# How the error of an averaged drain current responds to its trap

**Question.** I average the drain current of a model transistor over a record of length $T$. One gate-oxide trap switches the current between two levels. How does the variance of the average respond if I double $T$, slow the trap, lengthen its emission time alone, or add a trap that never switches?

## The result I need

Let $x(t)$ be real and wide-sense stationary, with finite variance $\sigma^2$ and continuous covariance $C(s)=\langle\delta x(0)\,\delta x(s)\rangle$, where $\delta x=x-\langle x\rangle$. For the average $\bar x_T=\frac1T\int_0^T x\,dt$, the variance is the mean of $C(|t-t'|)$ over a square of side $T$. Lags $\pm s$ together carry the weight $2(T-s)$, so

$$V(T)=\frac2T\int_0^T\Big(1-\frac sT\Big)C(s)\,ds .$$

**When does $V$ vanish?** Set $m(t)=\frac1t\int_0^t C\,ds$. Integrating over the triangle $t'<t$ and doubling gives $V=\frac{2}{T^2}\int_0^T t\,m(t)\,dt$. This is a weighted mean of $m$ whose weight on any fixed initial interval tends to zero, so $m\to0$ implies $V\to0$. Conversely, $m(T)$ is the covariance of $x(0)$ with $\bar x_T$, and Cauchy–Schwarz gives $m(T)^2\le\sigma^2V(T)$. Hence $V\to0$ if and only if $m\to0$ as $T\to\infty$.

For $C=\sigma^2e^{-s/\tau}$ the integral is

$$V=2\sigma^2\frac{\tau}{T}\Big[1-\frac{\tau}{T}\big(1-e^{-T/\tau}\big)\Big].$$

I define the number of effective samples as $\sigma^2/V$. It approaches $T/(2\tau)$ for $T\gg\tau$.

## The trap

I write $I=I_0-\Delta I\,n(t)$, with $n=1$ for an occupied trap and $n=0$ for an empty one. The bias is constant and the model has no other noise. Capture has rate $1/\tau_c$ from the empty state, and emission has rate $1/\tau_e$ from the occupied state. The conditional mean of $n$ relaxes exponentially to $p=\tau_e/(\tau_c+\tau_e)$, so the covariance is exponential with

$$\sigma^2=\Delta I^2\frac{\tau_c\tau_e}{(\tau_c+\tau_e)^2},\qquad \tau=\frac{\tau_c\tau_e}{\tau_c+\tau_e}.$$

My assumed parameters are $\Delta I=$ 10 nA, $\tau_c=$ 2 ms and $\tau_e=$ 2 ms. The record lasts 20 ms. The standard error $\sqrt V$ is then 1.54 nA, and there are 10.5 effective samples, against $T/(2\tau)=$ 10.

## Prediction before calculation

**Double $T$.** Substituting $s=uT$ gives $V=2\int_0^1(1-u)\,C(uT)\,du$, which falls with $T$ because $C$ decreases. But $TV=2\int_0^T(1-s/T)\,C\,ds$ grows, because $C>0$. So $V$ falls, but by less than a factor of 2.

**Double both trap times.** Now $\sigma^2$ stays fixed and $\tau$ doubles. Since $V/\sigma^2$ depends on $T/\tau$ alone, this equals halving the record. $V$ rises, by less than a factor of 2.

**Double $\tau_e$ alone.** Two effects compete. The occupancy leaves one half, so $\sigma^2$ falls to $8/9$ of its value, while $\tau$ grows by $4/3$. In a long record $V\simeq2\sigma^2\tau/T$, and the product gives a factor of 1.19. I therefore expect a rise. The bracket reduces it, and for $T\to0$, where $V\to\sigma^2$, the sign would even reverse. The calculation has to decide for my record.

**Multiply $\tau_e$ by 8.** Here $\tau$ cannot double, because it stays below $\tau_c$, which is twice its initial value. Meanwhile $\sigma^2$ drops to 0.395 of its value. As $V$ grows less than proportionally to $\tau$, the total factor is below 0.790. $V$ must fall.

The reversal follows from the long-record form. With $r=\tau_e/\tau_c$,

$$\sigma^2\tau=\Delta I^2\,\tau_c\,\frac{r^2}{(1+r)^3},$$

which at fixed $\tau_c$ has its maximum where $2/r=3/(1+r)$, at $r=2$.

**Add a frozen trap.** Let it be independent, with the same step $\Delta I$, and occupied in half the devices of the ensemble. It adds the constant $\Delta I^2/4$ to $C$, and therefore to $V$. Now $m(T)\to\Delta I^2/4$, so no record length brings $V$ to zero about the ensemble mean.

## Calculation

Each row changes the original model, and the ratio compares the new $V$ with the original one.

| Change | Ratio of $V$ | Standard error (nA) |
|---|---|---|
| $T$ doubled | 0.513 | 1.10 |
| both trap times doubled | 1.89 | 2.12 |
| $\tau_e$ doubled | 1.16 | 1.66 |
| $\tau_e$ multiplied by 8 | 0.674 | 1.26 |
| frozen trap added | 11.5 | 5.23 |

All the signs agree with the predictions, including the rise on doubling $\tau_e$. With the frozen trap present, doubling $T$ multiplies the variance by 0.958, instead of 0.513 without it. The longer record sharpens each device's own mean, while the spread between devices remains.

The variance passes through a maximum as the emission time grows, which is why doubling $\tau_e$ raises $V$ while multiplying it by 8 lowers it. The plot shows $V$ against $\tau_e$, both in full and in the long-record form $2\sigma^2\tau/T$, with $\tau_c=$ 2 ms, $\Delta I=$ 10 nA and $T=$ 20 ms held fixed. The long-record form peaks at the marked $\tau_e=2\tau_c$ and overestimates $V$, most visibly around the maximum and beyond it.

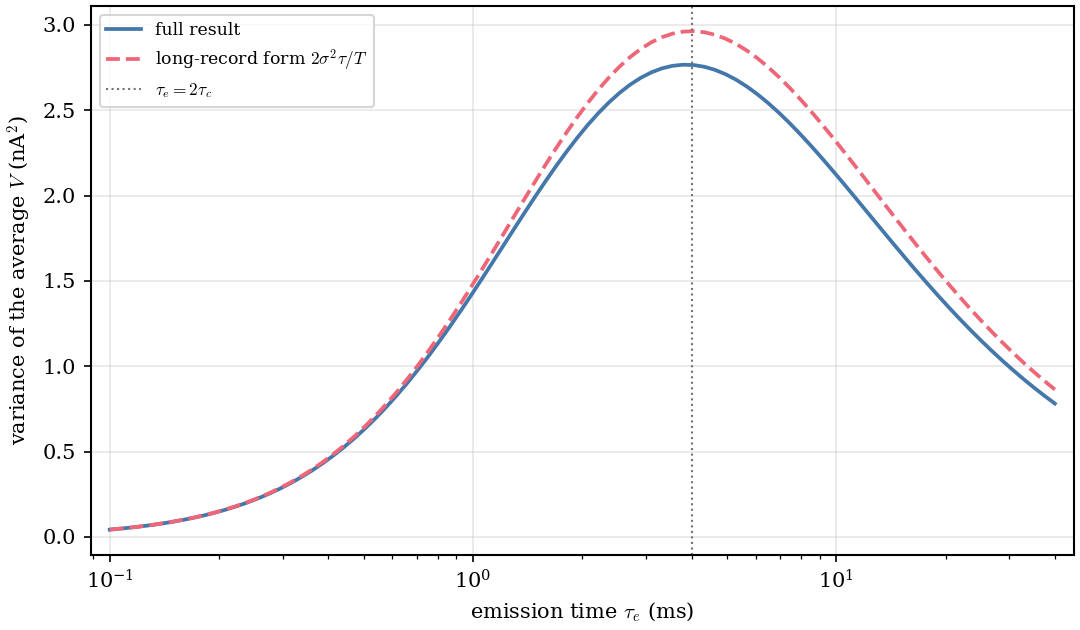

